# Line constants of a 17 GHz distributed oscillator from its onset data

## Data

I want the phase velocity, impedance and attenuation of the transistor-loaded lines in a SiGe bipolar distributed oscillator, together with the loop delay that lies outside the lines. I have four model oscillators built from the same cell of length $p$ = 0.4 mm. An oscillator with $N$ cells has lines of length $l=Np$.

For each oscillator I have the collector current per transistor $I_{\rm th}$ at which oscillation sets in, and the fundamental frequency $f_0$ at that onset, both at the temperature $\Theta$ = 300 K. The readings are made for this exercise, so what I infer belongs to the model.

| $N$ | $l$ (mm) | $f_0$ (GHz) | $I_{\rm th}$ (mA) |
|---|---|---|---|
| 4 | 1.6 | 24.49 | 0.428 |
| 6 | 2.4 | 16.96 | 0.325 |
| 8 | 3.2 | 13.05 | 0.296 |
| 10 | 4.0 | 10.63 | 0.273 |

I take the reading errors to be independent and of zero mean, with relative standard deviations $\epsilon_f$ = 0.5 % in frequency and $\epsilon_I$ = 2 % in current.

## Premises

1. A base (gate) line and a collector (drain) line each run from $x=0$ to $x=l$. Transistor $k$ joins them at $x_k=(k-\tfrac12)p$, with $k=1,\dots,N$.
2. The transistor capacitances and losses are spread uniformly and included in the line constants. The lines are synchronized and distortionless: they share a real impedance $Z_0$, a velocity $v$ and an amplitude attenuation constant $\alpha$, all independent of frequency and bias. With time dependence $e^{st}$, a wave that travels a distance $x$ is multiplied by $e^{-\gamma x}$, where $\gamma=\alpha+s/v$.
3. The base line is terminated in $Z_0$ at $x=l$, and the collector line in $Z_0$ at $x=0$. A matched, lossless link of delay $\tau_c$ carries the signal from the collector output at $x=l$ to the base input at $x=0$.
4. Each transistor is a one-way, small-signal current source. It draws $g_m e^{-s\tau_t}V_b(x_k)$ out of the collector line, where $V_b$ is the base-line voltage and $\tau_t$ a transit delay. I use the ideal bipolar law $g_m=I_C/V_T$, with collector current $I_C$ and $V_T=k_B\Theta/q$ = 25.85 mV.
5. The four unknowns $v$, $Z_0$, $\alpha$ and $\tau=\tau_t+\tau_c$ are the same in all four oscillators.

## Frequency and start-up

A wave of amplitude $V$ entering the base line reaches transistor $k$ as $Ve^{-\gamma x_k}$. That transistor sees two matched pieces of collector line in parallel, an impedance $Z_0/2$. It therefore launches a wave of amplitude $-\tfrac12 g_mZ_0e^{-s\tau_t}Ve^{-\gamma x_k}$ in each direction. The backward wave is absorbed in the termination. The forward wave travels the remaining distance $l-x_k$ and then the link. Adding the forward waves and dividing by $V$, I get the loop gain

$$H(s)=-\frac{g_mZ_0}{2}\,e^{-s\tau}\sum_{k=1}^{N}e^{-\gamma x_k}e^{-\gamma(l-x_k)}=-G\,e^{-sT},$$

$$G=\frac{Ng_mZ_0}{2}\,e^{-\alpha l},\qquad T=\frac{l}{v}+\tau .$$

The path along the lines has length $l$ whichever transistor it crosses, so the $N$ contributions add in phase.

A free oscillation reproduces itself around the loop, $H(s)=1$. The roots are

$$s_m=\frac{\ln G+i(2m+1)\pi}{T},\qquad m\ \text{an integer}.$$

The fundamental, $m=0$, has frequency and amplitude growth rate

$$f_0=\frac{1}{2(l/v+\tau)},\qquad \lambda=\frac{\ln G}{T}, \tag{1}$$

and it grows when $G>1$. In this model the odd multiples of $f_0$ share that threshold; my readings refer to $m=0$. For $\tau=0$ and $\alpha=0$ the frequency and the start-up condition reduce to

$$f_0=\frac{v}{2l},\qquad \frac{Ng_mZ_0}{2}>1. \tag{2}$$

## Inverting the readings

At onset $G=1$ and $g_m=I_{\rm th}/V_T$. With a reference impedance $Z_r=1\,\Omega$, each oscillator then gives one point on each of two straight lines:

$$T=\frac{1}{2f_0}=\tau+\frac{l}{v},\qquad y\equiv\ln\frac{2V_T}{NI_{\rm th}Z_r}=\ln\frac{Z_0}{Z_r}-\alpha l. \tag{3}$$

One oscillator supplies two numbers for four unknowns, so I need at least two lengths. The delays $\tau_t$ and $\tau_c$ enter through their sum, and these data cannot separate them.

To first order in the reading errors, $\delta T=-T\,\delta f_0/f_0$ and $\delta y=-\delta I_{\rm th}/I_{\rm th}$. The standard deviations of the points are thus $\epsilon_fT$ on the first line and $\epsilon_I$ on the second.

Both lines have the form $u=a+bl$. For points $u_j$ with standard deviations $\sigma_j$, I minimize $\chi^2=\sum_jw_j(u_j-a-bl_j)^2$ with fixed weights $w_j=1/\sigma_j^2$. I define

$$W=\sum_jw_j,\qquad \bar l=\frac1W\sum_jw_jl_j,\qquad S=\sum_jw_j(l_j-\bar l)^2 .$$

Setting the derivatives of $\chi^2$ with respect to $a$ and $b$ to zero gives

$$\bar u=\frac1W\sum_jw_ju_j,\qquad b=\frac1S\sum_jw_j(l_j-\bar l)\,u_j,\qquad a=\bar u-b\bar l .$$

## How the errors carry through

Both $\bar u$ and $b$ are linear in the independent $u_j$. Using $w_j\sigma_j^2=1$, I find

$$\operatorname{var}\bar u=\frac1W,\qquad \operatorname{var}b=\frac1S,\qquad \operatorname{cov}(\bar u,b)=\frac{1}{WS}\sum_jw_j(l_j-\bar l)=0 .$$

The fitted value $\hat u(l)=\bar u+b(l-\bar l)$ therefore has

$$\operatorname{var}\hat u(l)=\frac1W+\frac{(l-\bar l)^2}{S}. \tag{4}$$

The intercept is the case $l=0$, and $\operatorname{cov}(a,b)=-\bar l/S$.

I label the two fits by $T$ and $y$. By (3), $v=1/b_T$, $\tau=a_T$, $\alpha=-b_y$ and $Z_0=Z_re^{a_y}$. To first order, $\sigma_v=v^2\sigma_{b_T}$ and $\sigma_{Z_0}=Z_0\sigma_{a_y}$.

| Parameter | Inferred value | Standard deviation |
|---|---|---|
| $v$ (mm/ns) | 89.8 | 0.7 |
| $\tau$ (ps) | 2.64 | 0.22 |
| $Z_0$ (Ω) | 41.9 | 1.4 |
| $\alpha$ (1/mm) | 0.199 | 0.011 |

The minima are $\chi_T^2$ = 1.2 and $\chi_y^2$ = 1.8. Each fit has two degrees of freedom, and both minima lie below the expectation value 2, so the residuals give me no reason to add a parameter.

The delay $\tau$ has the largest relative error, 8.2 %. It is an intercept extrapolated to zero length, and it makes up 9.0 % of the loop delay at $N$ = 6.

In the current fit the four weights are equal. With $\Delta^2=S/W$, the mean square spread of the lengths, (4) and the covariance give

$$\frac{\sigma_{Z_0}}{Z_0}=\frac{\epsilon_I}{2}\sqrt{1+\frac{\bar l^{\,2}}{\Delta^2}},\qquad \rho=\frac{\bar l}{\sqrt{\bar l^{\,2}+\Delta^2}},$$

where $\rho$ is the correlation coefficient of $\ln Z_0$ and $\alpha$. Here the relative error is 3.3 % and $\rho$ = 0.95. The correlation is positive because a higher impedance offsets a higher loss in $G$. A wider spread of lengths at fixed $\bar l$ reduces both quantities.

Errors common to all readings act differently. If every current is read too high by a factor $\kappa$, every $y$ shifts by $-\ln\kappa$, so the inferred $Z_0$ is divided by $\kappa$ and $\alpha$ is unchanged. If I take $p$ too large by a factor $\kappa$, both slopes are divided by $\kappa$. Then $v$ is multiplied and $\alpha$ divided by $\kappa$, while $\tau$ and $Z_0$ are unchanged. Neither error changes the residuals, so $\chi^2$ cannot reveal it.

## Back to the 17 GHz oscillator

At $N$ = 6 the fits give $f_0$ = 17.03 ± 0.04 GHz and $I_{\rm th}$ = 0.332 mA. By (4), the relative error of this threshold is 1.1 %. Adding the errors of $\ln Z_0$ and $\alpha l$ in quadrature, without their correlation, would overstate it as 4.2 %.

With the inferred $v$ and $Z_0$, the ideal relations (2) give 18.7 GHz and a threshold of 0.206 mA. The extra delay lowers that frequency by the factor $1+v\tau/l$ = 1.10, and the loss raises that threshold by the factor $e^{\alpha l}$ = 1.61. Had I inverted this one oscillator's readings with (2), I would have found $v$ = 81.4 mm/ns and $Z_0$ = 26.5 Ω. Each lies more than five standard deviations below its fitted value.

How much does the loss raise the threshold at other lengths? I plot the four current readings against $l$, together with the fitted threshold $I_{\rm th}=2V_Te^{\alpha l}/(NZ_0)$ and its lossless form from (2), treating $N=l/p$ as continuous and holding $p$ = 0.4 mm, $Z_0$ = 41.9 Ω and, in the fitted curve, $\alpha$ = 0.199 mm⁻¹ fixed. The lossless threshold keeps falling as $1/l$, whereas the readings follow the fitted curve, which flattens and, extrapolated beyond my longest oscillator, passes through a minimum at $l=1/\alpha$ = 5.0 mm.

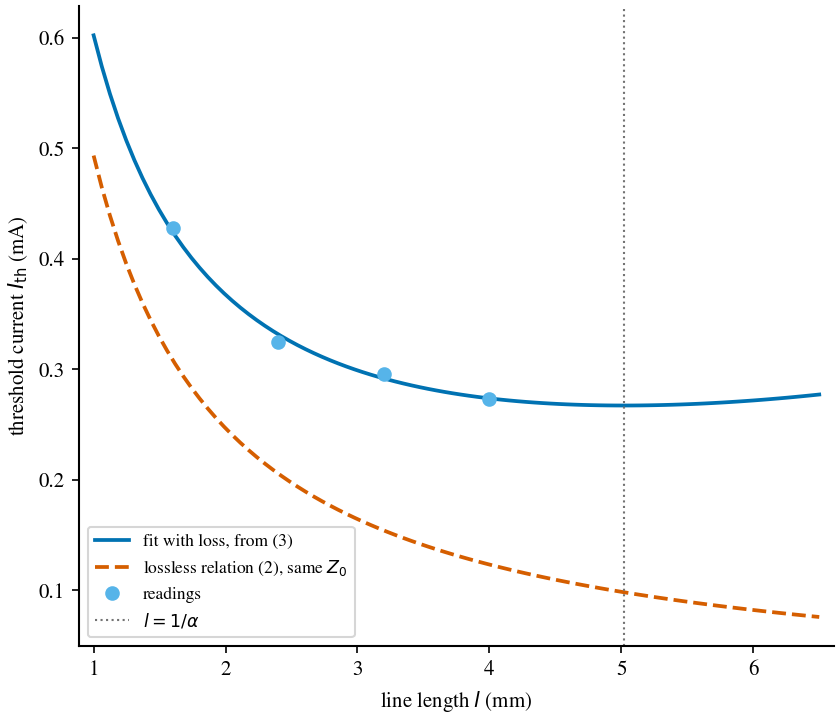

Finally I predict the small-signal growth rate at a bias of $I_C$ = 0.5 mA. Since $G$ is proportional to the current, $G=I_C/I_{\rm th}$ = 1.51. At fixed $I_C$, the error of $\ln G$ is that of $\hat y$. The two fits use independent readings, so (1) gives

$$\left(\frac{\sigma_\lambda}{\lambda}\right)^2=\frac{\operatorname{var}\hat y}{(\ln G)^2}+\frac{\operatorname{var}\hat T}{T^2}.$$

The result is $\lambda$ = 14.0 ± 0.4 ns⁻¹. The first term is the larger one at this bias, and it diverges as $I_C$ approaches $I_{\rm th}$. To sharpen the predicted growth rate I therefore need better threshold currents before I need better frequencies.